# Narrow-line effect in the CoSi → CoSi₂ transformation

The step CoSi + Si → CoSi₂ is modelled on a gate line of width $w$. The result to remember is that the half-time of a narrow line grows as $1/w$, while that of a wide film does not depend on $w$.

## Model and conventions

- The film is treated as two-dimensional: a CoSi₂ front converts the full film thickness as it passes.
- Sites are scattered independently and uniformly, with mean number $N$ per area. All start growing at $t=0$ from zero size. Edges add no sites.
- Fronts move at constant speed $v$ in all in-plane directions and stop at the line edges. Write $r=vt$.
- $X$ is the expected transformed fraction. The line is infinitely long until the section on finite length.

A point has converted by time $t$ if at least one site lies within distance $r$ of it inside the line. Let $A(y)$ be the area of the disc of radius $r$ that falls inside the line, for a point at distance $y$ from one edge. If $M$ sites are scattered over an area $M/N$, all miss $A$ with probability $(1-NA/M)^M\to e^{-NA}$ as $M\to\infty$. Averaging over the width gives

$$1-X=\frac1w\int_0^w e^{-NA(y)}\,dy .$$

For $r\ge w$, adding up chords of the disc gives $A(y)=f(y)+f(w-y)$ with

$$f(d)=d\sqrt{r^2-d^2}+r^2\arcsin(d/r).$$

For $d>r$, which occurs when $r<w$, $f(d)$ is replaced by $\pi r^2/2$.

## Dimensional analysis

The four quantities $N,w,v,t$ contain two dimensions, length and time. Two groups remain, $Nw^2$ and $vt/w$, so $X$ is a function of these two. The half-time must have the form

$$t_{1/2}=\frac{1}{v\sqrt N}\;g\!\left(w\sqrt N\right).$$

Changing $v$ therefore rescales the time axis and leaves the shape of $X(t)$ alone.

## Short and long times

The mean of $A$ over the width follows from the distribution of the transverse distance $x$ between two random points of the line, whose density is $2(w-x)/w^2$:

$$\bar A=\frac4w\int_0^{\min(r,w)}(w-x)\sqrt{r^2-x^2}\,dx .$$

**Short times.** For $r\le w$ the integral is $\bar A=\pi r^2-4r^3/(3w)$. Expanding the exponential for $r\ll w$ and $Nr^2\ll1$ gives

$$X\simeq\pi Nr^2\left[1-\frac{4r}{3\pi w}-\frac{\pi Nr^2}{2}\right].$$

The first correction is area lost at the edges; the second is overlap of growing discs.

**Long times.** For $r\gg w$, expanding the square root gives $\bar A\simeq 2wr-w^3/(6r)$. If also $Nw^3/r\ll1$,

$$1-X\simeq e^{-2Nwr}\left[1+\frac{Nw^3}{6r}\right].$$

**Crossover in time.** The leading areas $\pi r^2$ and $2wr$ are equal at $r=2w/\pi$. In a line with $Nw^2\ll1$ little has converted by then, since $X\le N\bar A$. Most of the transformation then follows the one-dimensional law $X=1-e^{-2Nwvt}$.

## Narrow and wide lines

**Narrow, $w\ll N^{-1/2}$.** The leading half-time radius is $r_n=\ln2/(2Nw)$, which is much larger than $w$, so the long-time form applies. Set $1-X=1/2$ and $r=r_n(1+\epsilon)$. To first order, $2Nwr_n\epsilon=Nw^3/(6r_n)$, hence

$$t_{1/2}\simeq\frac{\ln2}{2Nwv}\left[1+\frac{(Nw^2)^2}{3(\ln2)^2}\right].$$

**Wide, $w\gg N^{-1/2}$.** The blanket film has $1-X=e^{-\pi Nr^2}$ and half-time radius $r_b=\sqrt{\ln2/(\pi N)}$. For $r\le w/2$, a point at distance $xr<r$ from an edge loses the disc segment $r^2\sigma(x)$, with $\sigma(x)=\arccos x-x\sqrt{1-x^2}$. Thus

$$1-X=e^{-\pi Nr^2}\left[1+\frac{2r}{w}\int_0^1\!\left(e^{Nr^2\sigma(x)}-1\right)dx\right].$$

At $r=r_b$ the exponent is $(\ln2/\pi)\,\sigma(x)$, and the integral is a pure number, $G=$ 0.165. To first order in $1/w$,

$$t_{1/2}\simeq\frac1v\left[\sqrt{\frac{\ln2}{\pi N}}+\frac{G}{\pi Nw}\right].$$

**Crossover in width or density.** The leading half-times are equal at

$$w^*=\frac12\sqrt{\frac{\pi\ln2}{N}},\qquad\text{or}\qquad N^*=\frac{\pi\ln2}{4w^2}.$$

| Regime | Leading $t_{1/2}$ | With $w$ | With $N$ | With $v$ |
|---|---|---|---|---|
| $w\ll N^{-1/2}$ | $\ln2/(2Nwv)$ | $w^{-1}$ | $N^{-1}$ | $v^{-1}$ |
| $w\gg N^{-1/2}$ | $\sqrt{\ln2/(\pi N)}/v$ | $w^0$ | $N^{-1/2}$ | $v^{-1}$ |

**Stricter completion targets.** Let a fraction $\phi$ remain unconverted. The leading times are $\ln(1/\phi)/(2Nwv)$ for a narrow line and $\sqrt{\ln(1/\phi)/(\pi N)}/v$ for a blanket film. Their ratio is

$$\frac{\sqrt{\pi\ln(1/\phi)}}{2w\sqrt N},$$

so the narrow-line penalty grows as the target is tightened.

The half-time $t_{1/2}$ of an infinitely long line, solved numerically from the width-averaged equation, is plotted against $w$ with the two leading forms, for an assumed site density $N=$ 10¹⁰ cm⁻² and an assumed front speed $v=$ 5 nm/s. It follows the $1/w$ law in narrow lines and levels off at the blanket value in wide ones. Around $w^*=$ 73.8 nm, where the leading forms cross, it lies visibly above both.

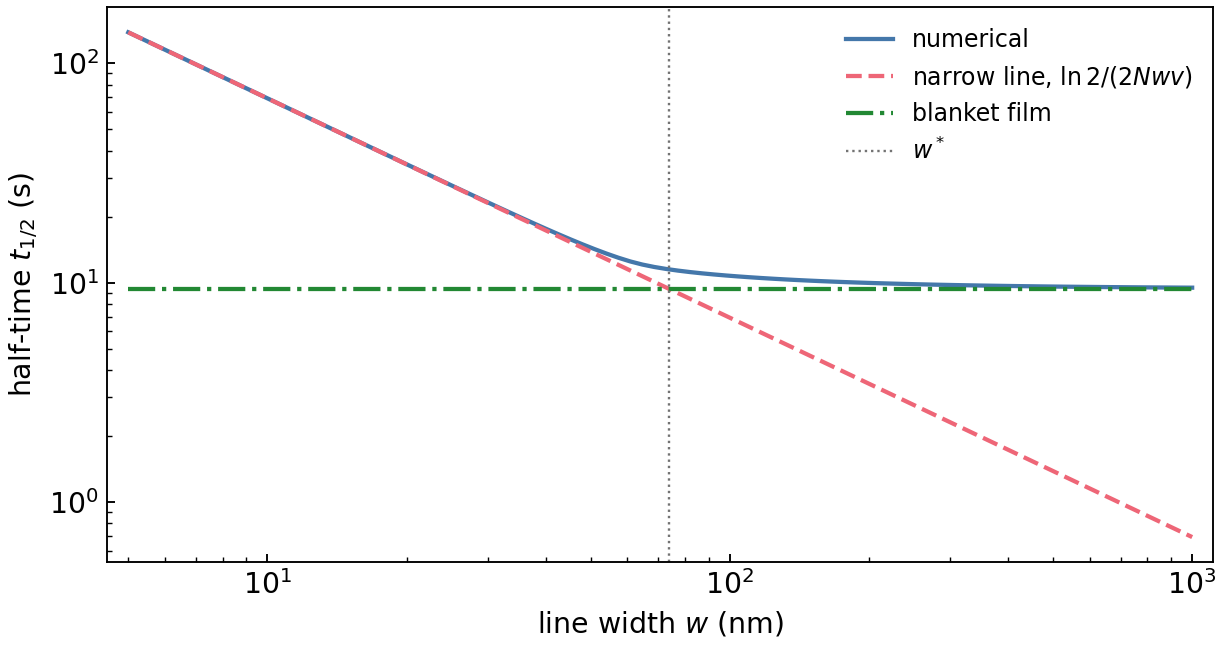

## Finite line length

Let the line have length $L$ along its run. This adds a third group, $NwL$, the mean number of sites in the line.

**Long line.** Take $w\ll r<L/2$ and $Nw^2\ll1$. A point at distance $x<r$ from an end can be reached from a length $r+x$ instead of $2r$:

$$1-X=\left(1-\frac{2r}{L}\right)e^{-2Nwr}+\frac2L\int_0^r e^{-Nw(r+x)}dx .$$

To first order in $1/L$, the half-time becomes

$$t_{1/2}\simeq\frac{\ln2}{2Nwv}\left[1+\frac{2\sqrt2-2-\ln2}{\ln2\;NwL}\right].$$

**Short line.** Once $r\ge\sqrt{L^2+w^2}$, a single site anywhere has converted the whole line. The expected fraction then stays at $1-e^{-NwL}$, which is $NwL(1-NwL/2)$ to second order for $NwL\ll1$. If $NwL<\ln2$, the expected fraction never reaches one half, however long the anneal.

## Numbers for sub-50 nm gates

The model system has an assumed site density $N=$ 10¹⁰ cm⁻² and an assumed front speed $v=$ 5 nm/s. These give:

- site spacing scale $N^{-1/2}=$ 100 nm;
- crossover width $w^*=$ 73.8 nm;
- blanket half-time 9.39 s.

The three gates below are narrower than $w^*$. The last column solves the width-averaged equation for $X=1/2$ numerically, for an infinitely long line.

| $w$ (nm) | $Nw^2$ | Leading $t_{1/2}$ (s) | With correction (s) | Numerical (s) |
|---|---|---|---|---|
| 20 | 0.0400 | 34.66 | 34.70 | 34.70 |
| 30 | 0.0900 | 23.10 | 23.23 | 23.23 |
| 45 | 0.203 | 15.40 | 15.84 | 15.85 |

For the 30 nm gate:

- The change from disc-like to one-dimensional growth lies at $t=2w/(\pi v)=$ 3.82 s, when $X$ is at most 0.0836.
- The leading-order time penalty relative to a blanket film is 2.46 at half conversion and 6.34 when a fraction 0.01 remains.
- A run of 500 nm contains no site with probability 0.223. The expected fraction can reach one half if the run is longer than $\ln2/(Nw)=$ 231 nm.

To use the page for another gate, first compute $w\sqrt N$ to choose the width regime, then $NwL$ to check that the line is likely to contain a site.